SQUARE-ROOT NOISE LAW FOR TILT FROM SPECULAR SCATTEROMETRY

Student: A trench that leans left is a different object from one that leans right. Why should the mirror-like reflection fail to tell them apart?

Lecturer: Because reciprocity and mirror symmetry together make the reflectance even in the lean. Let x run across the trenches, y along them and z upwards. The openings lie at z = 0 and the floors at z = −d. Above is vacuum, below the floors is uniform silicon. The materials are linear, isotropic and non-magnetic, with a scalar permittivity ε(x, z) of period Λ in x. Absorption is allowed.

Student: And the lean itself?

Lecturer: Let a = d tan τ be the sideways displacement of the floor relative to the opening, with τ the tilt from the surface normal. Each horizontal slice is shifted in proportion to its depth:

ε_a(x, z) = ε_0(x + a z/d, z), for −d ≤ z ≤ 0.

The untilted profile is symmetric, ε_0(−x, z) = ε_0(x, z). Therefore

ε_a(−x, z) = ε_0(−x + a z/d, z) = ε_0(x − a z/d, z) = ε_−a(x, z).

Mirroring the trench reverses the sign of a.

Student: But the mirror also reverses the direction of the incoming light. You have compared two different experiments.

Lecturer: Yes, and reciprocity closes that gap. Take the planar mount, where the plane of incidence is the x–z plane. Nothing depends on y, so Maxwell's equations split into two separate scalar problems of one form:

∂x(p ∂x u) + ∂z(p ∂z u) + k² q u = 0.

For TE light u = E_y, p = 1 and q = ε. For TM light u = H_y, p = 1/ε and q = 1. Here k = ω/c, the time factor is exp(−iωt), and u and p ∂u/∂(normal) are continuous at interfaces. Since the two problems are separate, there is no cross-polarised reflection, and each co-polarised reflectance can be treated alone.

Student: What do you compare?

Lecturer: Two illuminations of the same tilted trenches. The first has horizontal wavenumber β = k sin θ, with |θ| below a right angle. Above the wafer its field is

u₁ = exp(iβx − iγ₀z) + Σ r_n exp(iβ_n x + iγ_n z),

with β_n = β + 2πn/Λ and γ_n = √(k² − β_n²), taken positive or positive imaginary. The second arrives with −β:

u₂ = exp(−iβx − iγ₀z) + Σ s_n exp(−iβ_n x + iγ_n z).

I assume that each incident wave determines its field uniquely. Now form

J(z) = ∫ p (u₁ ∂z u₂ − u₂ ∂z u₁) dx, over one period.

Multiply the equation for u₂ by u₁, the equation for u₁ by u₂, and subtract. The k² q terms cancel, which leaves

∂z[p(u₁ ∂z u₂ − u₂ ∂z u₁)] = −∂x[p(u₁ ∂x u₂ − u₂ ∂x u₁)].

Over one period u₁ gains the factor exp(iβΛ) and u₂ gains exp(−iβΛ). Their products are periodic, so the right side integrates to zero. The continuity conditions remove any contribution from interfaces. Hence J is the same at every height.

Student: The same, but what is its value?

Lecturer: Evaluate it below the floors. There both fields consist of waves that travel or decay downwards, with horizontal wavenumbers β_n in u₁ and −β_n in u₂. The x-integral keeps the pairs with opposite wavenumbers. Each such pair has the same vertical factor exp(−iκ_n z), because κ_n² = k²ε_s − β_n² contains β_n squared, with ε_s the permittivity of the silicon. The antisymmetric combination of two equal vertical factors vanishes, so J = 0.

Above the wafer the pairs with n ≠ 0 vanish for the same reason. The pair n = 0 also contains the incident waves and gives

J = 2iγ₀Λ (s₀ − r₀).

Since J = 0 and γ₀ ≠ 0, s₀ = r₀. In terms of incidence and lean,

r₀(−β; a) = r₀(β; a).   (reciprocity)

Student: You never used energy conservation.

Lecturer: No, and that is why absorption does no harm: ε entered without complex conjugation. Next, the mirror. If u(x, z) solves the problem for lean a and incidence β, then u(−x, z) solves it for lean −a and incidence −β, with the same specular amplitude:

r₀(β; a) = r₀(−β; −a).   (mirror)

Apply reciprocity to the right side:

r₀(β; a) = r₀(β; −a).

The measured reflectance R = |r₀|² is therefore even in a, for TE and for TM.

Student: Could I recover the sign by turning the wafer half a turn about its normal?

Lecturer: That turn replaces a by −a in the planar mount, so it returns the same reflectance.

Student: Then I add wavelengths, angles and both polarisations.

Lecturer: Each of those reflectances is even by the same proof. If the noise depends on the sample through these reflectances alone, the joint probability of all readings is the same for a and −a. No amount of such data determines the sign. Nor can an estimator of signed a be unbiased: its mean would be the same at a and −a, yet would have to equal both.

Student: How does this become a noise law?

Lecturer: Assume that R has four continuous derivatives in a near a = 0. The odd terms of its Taylor expansion vanish:

R(a) = R₀ + C a² + O(a⁴).

Assume C ≠ 0 and keep the quadratic term. Let a reading be Y = R(a) + noise, where the noise is Gaussian with zero mean and known standard deviation σ, independent of a. All other profile parameters are known, so R₀ and C are known too. The log-likelihood is −(Y − R)²/(2σ²) plus a constant. Its derivative with respect to a is (Y − R)R′/σ², where R′ = dR/da = 2Ca. The Fisher information is the mean square of that derivative:

F(a) = R′²/σ² = 4C²a²/σ².

It vanishes at a = 0.

Student: Zero information should mean that no tilt can be detected, however large.

Lecturer: F(0) describes the response to an infinitesimal change at a = 0. A finite lean shifts the mean reading by C a², and that shift can be tested. Define

w = (Y − R₀) sign(C)/σ.

This variable has unit variance and mean λ = |C|a²/σ. Declare the trench tilted when w > z_α, where z_α is the point that a standard normal variable exceeds with probability α. An untilted trench then raises a false alarm with probability α.

A tilted trench is missed when w falls below z_α. Measured from its mean, w must then lie below z_α − λ. The probability of this is at most β_m if

λ ≥ z_α + z_β,

where z_β is the point exceeded with probability β_m. Take α + β_m < 1, which makes the sum positive. Solving for |a| gives the smallest detectable lean:

a_min = √[(z_α + z_β) σ/|C|].

Student: Perhaps a cleverer test restores proportionality to σ.

Lecturer: Not with this reading. The likelihood ratio of "lean a" to "no lean" is exp(λw − λ²/2), which rises with w for every λ > 0. By the Neyman–Pearson lemma, the threshold on w has the smallest miss probability at the given false-alarm probability.

Student: What would proportionality to σ have required?

Lecturer: A linear signal. If R were R₀ + D a with D ≠ 0, the same test for leans of one known sign would give (z_α + z_β)σ/|D|. The quadratic signal replaces σ by its square root.

Student: Then I average.

Lecturer: Averaging N independent readings replaces σ by σ/√N, so a_min falls as N^(−1/4). Halving it takes 16 times as many readings.

Student: And the a⁴ term you dropped?

Lecturer: At the detection limit a² is proportional to σ. The ratio of the a⁴ term to the a² term is proportional to a², hence also to σ. The square-root law is therefore the leading behaviour as σ → 0 with C fixed and non-zero.

Student: I chose the error probabilities, though. Does the square root come from my threshold?

Lecturer: No. Fit a² by least squares under the constraint a² ≥ 0. The result is the larger of zero and (Y − R₀)/C. For an untilted trench (Y − R₀)/C is Gaussian with zero mean and standard deviation s = σ/|C|. The mean of its positive part is

∫₀^∞ q exp(−q²/(2s²)) dq / (s√(2π)) = s/√(2π).

The root-mean-square lean reported for a straight trench is thus

a_rms = √[σ/(|C|√(2π))].

It has the same square root and no threshold.

Student: Put numbers on trenches near a wafer edge.

Lecturer: Take a model array of etched silicon trenches running parallel to the nearby edge, so that a sideways lean points towards or away from the wafer centre. The depth is 1000 nm. For one wavelength, angle and polarisation I assume R₀ = 0.30, C = 2 × 10⁻⁵ nm⁻² and σ = 10⁻⁴. We accept a false-alarm probability of 0.01 and a miss probability of 0.05.

The normal distribution gives z_α = 2.33 and z_β = 1.64. Then

a_min = √[(2.33 + 1.64) × 10⁻⁴ / (2 × 10⁻⁵ nm⁻²)] = 4.46 nm,

τ_min = arctan(a_min/d) = 0.255°.

For a straight trench the constrained fit reports a_rms = 1.41 nm.

Student: Suppose the edge site reads 0.3012.

Lecturer: The alarm threshold is R₀ + z_α σ = 0.30023, so this reading declares a tilt. The fitted magnitude is

|a| = √[(Y − R₀)/C] = 7.75 nm, or |τ| = 0.444°.

To first order in σ its standard deviation is σ/(2C|a|) = 0.323 nm, which equals 1/√F at this lean.

Student: Towards the centre or away from it?

Lecturer: Both signs give the same reading. In this model, reducing σ by a factor of 100 would reduce a_min by a factor of 10, to 0.446 nm, and the sign would still be undetermined.

The plot below shows a_min and a_rms against σ, with C held at 2 × 10⁻⁵ nm⁻² and the false-alarm and miss probabilities at 0.01 and 0.05. On logarithmic axes both are straight lines of slope 1/2, so the threshold test and the constrained fit follow the same square-root law.

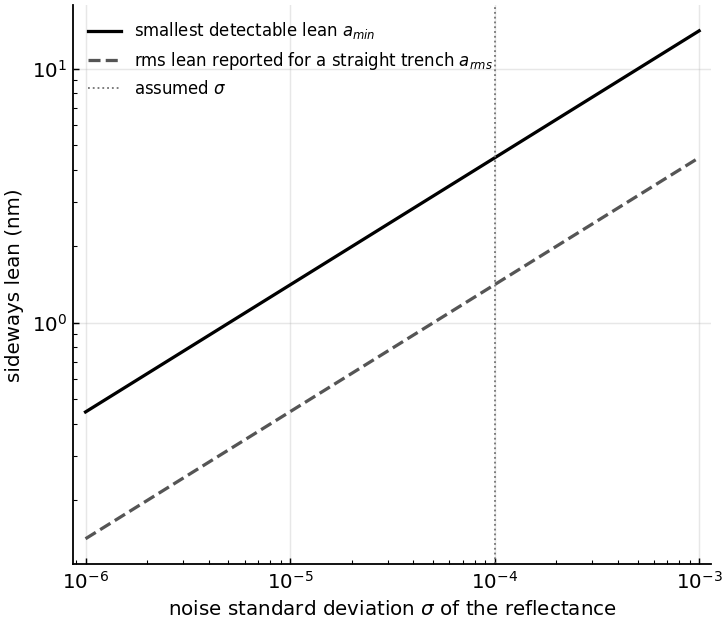

